# Office hours: which change moves the spreading resistance most?

**Student:** I have a disc contact on a graded SiGe collector above a buried conducting layer. Suppose I change one thing: the substrate, the buried layer, the top of the collector or the disc radius. Can I predict the change in resistance without rerunning the integral?

**Lecturer:** You can estimate or bound it beforehand, but the integral must confirm the result, including its sign. Fix the model first. All values are assumed: three collector steps, each 0.2 µm thick, with resistivities 0.5, 0.2 and 0.1 Ω cm from the top down; a buried layer of 1 µm and 0.002 Ω cm; a semi-infinite substrate of 10 Ω cm; and a disc of radius $a=$ 2 µm. The layers are isotropic, ohmic and laterally infinite, with no voltage drop at their interfaces. Current enters through the disc alone and returns at infinity, where the potential is zero.

**Student:** And the current profile?

**Lecturer:** We impose

$$j(r)=\frac{I}{2\pi a\sqrt{a^2-r^2}},\qquad r<a,$$

and define $R$ as the area-averaged disc potential divided by $I$. The transform of $j$ is

$$J(k)=\int_0^a r\,j(r)J_0(kr)\,dr=\frac{I\sin(ka)}{2\pi a k}.$$

Let $\Phi(k)$ be the same transform of the potential, and define $Z=k\Phi/J$ at any depth, with $J$ the transformed downward current density. Both $\Phi$ and $J$ are continuous at an interface, so $Z$ is too. Across layer $i$, Laplace's equation gives

$$k\Phi_{\rm top}=k\Phi_{\rm bot}\cosh kt_i+\rho_iJ_{\rm bot}\sinh kt_i,$$
$$J_{\rm top}=J_{\rm bot}\cosh kt_i+\frac{k\Phi_{\rm bot}}{\rho_i}\sinh kt_i.$$

Dividing the two,

$$Z_i=\rho_i\frac{Z_{i+1}+\rho_i\tanh kt_i}{\rho_i+Z_{i+1}\tanh kt_i},\qquad Z_N=\rho_N.$$

The last condition holds because the potential decays as $e^{-kz}$ in the substrate. Averaging $J_0(kr)$ over the disc gives $2J_1(ka)/(ka)$, so

$$R=\frac1\pi\int_0^\infty Z_1(k)\,\frac{\sin(ka)\,J_1(ka)}{(ka)^2}\,dk.$$

For our stack this is 128 Ω.

## Reasoning first

**Student:** The substrate is the most resistive part. Making it ten times more resistive should be a disaster.

**Lecturer:** Look at small $kt_i$. Write $R_s=\rho_b/t_b$ for the sheet resistance of the buried layer and $\rho_s$ for the substrate resistivity. With $\rho_b\ll\rho_s$, the buried layer and substrate together give

$$Z_b\approx\frac{\rho_s}{1+k\rho_s/R_s}.$$

Thus $kZ_b<R_s$. In the collector steps, the denominator correction from $Z_b$ is then below $R_st_i/\rho_i$, which is at most 0.00400 here. Dropping it and terms of second order in $kt_i$,

$$Z_1\approx k\sum_{\rm coll}\rho_it_i+\frac{\rho_s}{1+k\rho_s/R_s}.$$

The first term gives a surface potential $j(r)\sum\rho_it_i$. Its disc average contributes the column resistance $\sum\rho_it_i/(\pi a^2)$. For the second term, replace the weight $\sin(ka)J_1(ka)/(ka)^2$ by its small-argument value $1/2$ up to $k=1/a$, and by zero beyond:

$$R_{\rm low}\approx\frac{R_s}{2\pi}\ln\!\left(1+\frac{\rho_s}{aR_s}\right).$$

**Student:** So the substrate sits inside a logarithm.

**Lecturer:** Yes. With $R_s=$ 20 Ω, a tenfold $\rho_s$ should add 7.33 Ω. The buried layer carries the current outwards, which spreads its entry into the substrate over a larger area.

**Student:** Then doubling $\rho_b$ is also just a logarithm?

**Lecturer:** No. $R_s$ is also the prefactor. It doubles, while the logarithm shrinks. The formula predicts an increase of 20.5 Ω.

**Student:** You keep saying "increase". The weight changes sign, so a larger $Z_1$ need not mean a larger $R$.

**Lecturer:** Fair objection. The recursion gives

$$\frac{\partial Z_i}{\partial Z_{i+1}}=\frac{\rho_i^2(1-\tanh^2kt_i)}{(\rho_i+Z_{i+1}\tanh kt_i)^2}>0,$$

so raising $\rho_s$ raises $Z_1$ at every $k$. The weight is positive for $0<ka<\pi$ and negative just beyond. The sign of $\Delta R$ is therefore a prediction, which the full integral must confirm.

**Student:** Next, the top collector step. Doubling $\rho_1$ or doubling $t_1$ doubles the same product $\rho_1t_1$. Same answer?

**Lecturer:** In the column estimate, yes: each adds $\rho_1t_1/(\pi a^2)=$ 79.6 Ω. But at large $kt_1$ the recursion gives $Z_1\to\rho_1$. There, doubling $\rho_1$ doubles $Z_1$, while doubling $t_1$ leaves it unchanged. So I expect the thickness change to have the smaller effect. I also expect both to fall below the column value, because that estimate replaces $\tanh kt_1$ by the larger $kt_1$.

The curves for doubled $t_1$ and doubled $\rho_1$ rise together and part only at large $k$, where the first returns to 1 and the second goes to 2. Plotted is $Z_1$ of each changed stack divided by $Z_1$ of the original one, with $a=$ 2 µm and all other values held fixed. The tenfold $\rho_s$ matters only at small $k$, and its curve is back near 1 well before $k=1/a$, while doubling $\rho_b$ acts mainly in between.

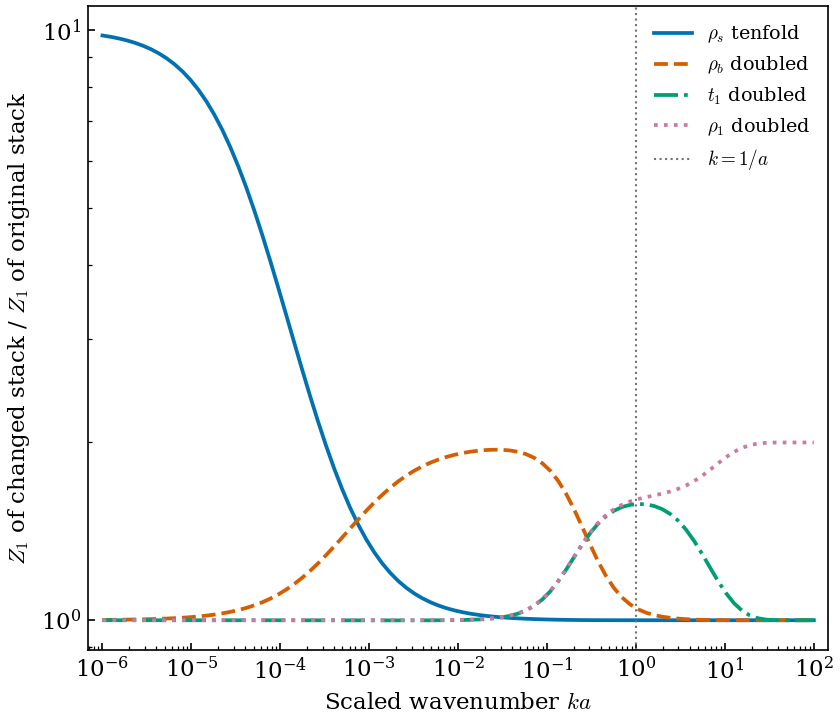

**Student:** Last one: halve the disc radius. Area falls by four, so resistance rises by four.

**Lecturer:** That is the column limit. If $Z_1$ were a constant $\rho$, the integral would give $R=\rho/(4a)$, and halving $a$ would only double $R$. I therefore expect the collector part, $R-R_{\rm low}$, to grow by a factor between 2 and 4. The part $R_{\rm low}$ grows by 2.21 Ω through its logarithm. Together that puts the increase between 106 and 313 Ω.

## Then the calculation

**Student:** Now the full integral, please, with one change at a time.

**Lecturer:** Each row starts again from the original stack.

| Change | Predicted $\Delta R$ (Ω) | Integral $\Delta R$ (Ω) |
|---|---:|---:|
| $\rho_s$ tenfold | 7.33 | 7.28 |
| $\rho_b$ doubled | 20.5 | 21.1 |
| $t_1$ doubled | below 79.6 | 53.6 |
| $\rho_1$ doubled | below 79.6 | 68.5 |
| $a$ halved | 106 to 313 | 264 |

**Student:** All five signs are positive, so my objection about the weight did not overturn any prediction.

**Lecturer:** Correct for these five changes. The substrate estimate agrees with the integral within 2 percent, and the buried-layer estimate within a fifth. The two changes to the top step come out in the predicted order.

**Student:** And my substrate "disaster"?

**Lecturer:** It is the smallest entry: a tenfold $\rho_s$ raises $R$ by 5.67 percent. Doubling $\rho_1$ raises it by 53.4 percent, and halving the disc radius by 206 percent. In this model, the resistance responds most strongly to the contact radius, then to the top collector step, then to the buried layer, and least to the substrate.